# Frame-by-frame convergence of a charge-driven fringe-field pixel

Dear colleague,

When your pixel is recharged to the same voltage magnitude in every frame, its voltage error shrinks from one frame to the next by the factor

$$r=\frac{V\,C'(V)}{C_s+C(V)+V\,C'(V)} .$$

Here $V>0$ is the drive magnitude, $C_s$ the storage capacitance built into the electrode stack, $C(v)$ the liquid-crystal capacitance after full relaxation at voltage magnitude $v$, and $C'=dC/dv$. By capacitance I mean charge divided by voltage at a fixed director pattern, not the slope of a charge-voltage curve. I derive the result twice, first from charge balance and then from the energy of the director.

## The frame cycle

Each frame has two steps.

1. **Charging.** The transistor brings the pixel to magnitude $V$ while the director keeps the pattern it had at the end of the previous frame.
2. **Relaxation.** The transistor is off and the charge is fixed. The director relaxes fully, and the voltage changes with the capacitance.

Let $v_n$ be the voltage magnitude at the end of frame $n$, and $e_n=v_n-V$ its error. The starting state $n=0$ is also taken as relaxed. The polarity may alternate between frames. The director is taken to respond to the square of the voltage, so magnitudes suffice for both voltage and charge.

## First derivation: charge balance

Write the total capacitance as $T(v)=C_s+C(v)$. At the start of frame $n+1$ the director still has the pattern belonging to $v_n$. Charging to $V$ therefore stores

$$Q_n=T(v_n)\,V .$$

At the end of that frame the same charge sits on the relaxed pixel at voltage $v_{n+1}$:

$$T(v_{n+1})\,v_{n+1}=T(v_n)\,V .$$

This is the complete frame-to-frame map. Setting $v_n=v_{n+1}=V$ satisfies it, so the drive magnitude is a fixed point.

Now insert $v_n=V+e_n$ and $v_{n+1}=V+e_{n+1}$ and keep first-order terms. Since $T'=C'$, the left side becomes

$$T(V)\,V+\left[T(V)+V\,C'(V)\right]e_{n+1},$$

and the right side becomes

$$T(V)\,V+V\,C'(V)\,e_n .$$

The zeroth-order terms cancel, which leaves

$$e_{n+1}=\frac{V\,C'(V)}{C_s+C(V)+V\,C'(V)}\;e_n=r\,e_n .$$

The term $VC'$ in the numerator comes from the wrong capacitance at charging. The same term in the denominator arises because the relaxed capacitance depends on the final voltage.

## Second derivation: stiffness of the director

This route starts from the director and does not presuppose a curve $C(v)$. Describe the director pattern by a set of coordinates $\mathbf s=(s_1,\dots,s_N)$, for instance angles at the nodes of a mesh. Let $F(\mathbf s)$ be the elastic and anchoring energy, and $c(\mathbf s)$ the liquid-crystal capacitance at that pattern. With the charge fixed, the energy is

$$U(\mathbf s;Q)=F(\mathbf s)+\frac{Q^2}{2\left[C_s+c(\mathbf s)\right]} .$$

**Equilibrium.** Setting the gradient of $U$ to zero, with $Q=(C_s+c)v$, gives

$$\nabla F=\tfrac12 v^2\,\nabla c .$$

This is also the equilibrium condition at constant voltage $v$, for which the energy to be minimised is $F-\tfrac12 v^2c$. A state relaxed at fixed charge is therefore an equilibrium state for its own final voltage.

**Stiffness at constant voltage.** At the equilibrium for $v=V$, define the column vector $\mathbf g=\nabla c$ and the matrix

$$K=\nabla\nabla F-\tfrac12V^2\,\nabla\nabla c ,$$

which I take to be positive definite. Differentiating the equilibrium condition with respect to voltage gives $K\,d\mathbf s=V\mathbf g\,dv$. The relaxed capacitance thus has the slope

$$C'(V)=\mathbf g^{\mathsf T}\frac{d\mathbf s}{dv}=V\,\mathbf g^{\mathsf T}K^{-1}\mathbf g\;\ge 0 .$$

**Stiffness at constant charge.** Write $T=C_s+c$ at the same equilibrium. The second derivatives of $U$ are

$$\nabla\nabla U=K+\frac{V^2}{T}\,\mathbf g\mathbf g^{\mathsf T},\qquad \frac{\partial}{\partial Q}\nabla U=-\frac{V}{T}\,\mathbf g .$$

The added matrix has no negative eigenvalue, so the equilibrium is stable at fixed charge too.

**One frame.** Let $\delta\mathbf s_n$ be the deviation of the pattern at the end of frame $n$. Charging to $V$ at this frozen pattern gives the charge deviation $\delta Q_n=V\,\mathbf g^{\mathsf T}\delta\mathbf s_n$. The new equilibrium at that charge obeys

$$\left(K+\frac{V^2}{T}\,\mathbf g\mathbf g^{\mathsf T}\right)\delta\mathbf s_{n+1}=\frac{V^2}{T}\,\mathbf g\,\mathbf g^{\mathsf T}\delta\mathbf s_n .$$

Multiply from the left by $\mathbf g^{\mathsf T}K^{-1}$ and let $y_n=\mathbf g^{\mathsf T}\delta\mathbf s_n$, which is the capacitance error. Since $V^2\mathbf g^{\mathsf T}K^{-1}\mathbf g=VC'$,

$$\left(1+\frac{VC'}{T}\right)y_{n+1}=\frac{VC'}{T}\,y_n ,
\qquad\text{so}\qquad y_{n+1}=\frac{VC'}{T+VC'}\,y_n=r\,y_n .$$

It remains to return to the voltage. Each end-of-frame state is an equilibrium for its own voltage, so $y_n=C'e_n$. For $C'>0$ this gives $e_{n+1}=r\,e_n$. For $C'=0$, positive definiteness of $K$ forces $\mathbf g=0$. The charge and capacitance then have no first-order error, and $e_{n+1}=0$ to first order, again in agreement with $r=0$.

## What this means for your pixel

Because $T>0$ and $C'\ge0$, we have $0\le r<1$. Small errors decay, and to first order they do not change sign. For $C'>0$, a larger $C_s$ at unchanged $C(v)$ makes $r$ smaller.

In a fringe-field pixel you may wonder which part of the electrode capacitance to call storage. The answer does not affect $r$. With

$$\gamma=\frac{V\,T'(V)}{T(V)},\qquad r=\frac{\gamma}{1+\gamma},$$

the total capacitance is all that enters. Moving a constant contribution from $C$ to $C_s$ changes neither $T$ nor $T'$.

You can also extract $r$ without knowing the fixed point. Three successive end-of-frame magnitudes close to it give, to first order,

$$r=\frac{v_{n+2}-v_{n+1}}{v_{n+1}-v_n},$$

provided that $v_{n+1}\ne v_n$.

For a worked example, take a model pixel with one director coordinate, $0\le s<1$, and

$$c(s)=C_0+C_1s,\qquad F(s)=\frac{C_1V_h^2}{2}\left[-s-\ln(1-s)\right].$$

The equilibrium condition gives $s=v^2/(v^2+V_h^2)$, hence

$$C(v)=C_0+C_1\frac{v^2}{v^2+V_h^2},\qquad V\,C'(V)=\frac{2C_1V^2V_h^2}{(V^2+V_h^2)^2}.$$

The assumed parameters are $C_0=$ 100 fF, $C_1=$ 100 fF, $V_h=$ 3 V and $C_s=$ 500 fF. At a drive magnitude of 4 V they give:

| Quantity | Value |
|---|---|
| $C(V)$ | 164 fF |
| $V\,C'(V)$ | 46.1 fF |
| $r$ | 0.0649 |

Start with a relaxed state 50 mV below the drive magnitude. The linear law predicts a remaining shortfall of 3.24 mV after one frame and 0.211 mV after two. Solving the full charge balance for the first frame gives 3.28 mV. With an assumed storage capacitance of 100 fF instead, the same model has $r=$ 0.149, so its errors decay more slowly.

Errors decay most slowly at a drive magnitude slightly below $V_h$, where $r$ peaks, and the smaller storage capacitance gives the larger $r$ at every $V>0$ shown. The figure plots $r$ against $V$ for $C_s=$ 100 fF and 500 fF, with $C_0=$ 100 fF, $C_1=$ 100 fF and $V_h=$ 3 V held fixed.

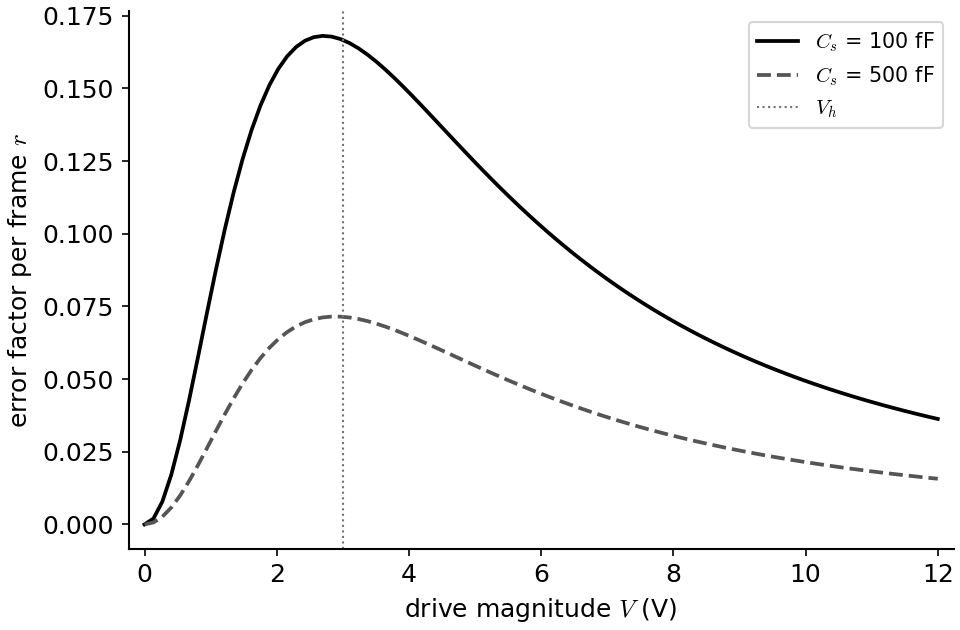

## What each route assumes

Both routes assume:

- complete charging to the same magnitude $V$ in each frame, with the director frozen meanwhile;
- no charge gained or lost while the transistor is off;
- full relaxation before the next charging step;
- a dielectric that is linear at fixed director pattern;
- a director response that is independent of polarity;
- errors small enough for first-order expansion.

**The charge-balance route** further assumes that the relaxed capacitance is a single-valued, differentiable function of voltage near $V$, and that $T+VC'>0$. It needs no elastic model. It also does not supply the sign of $C'$: by itself it gives $|r|<1$ under the condition $VC'>-T/2$.

**The stiffness route** further assumes that the director has an energy $F(\mathbf s)$ independent of voltage and charge, that $F$ and $c$ are twice continuously differentiable, and that the equilibrium is stable at constant voltage in the sense of a positive definite $K$. In return it derives the local curve $C(v)$ and the sign $C'\ge0$, so the decay of small errors follows from stability.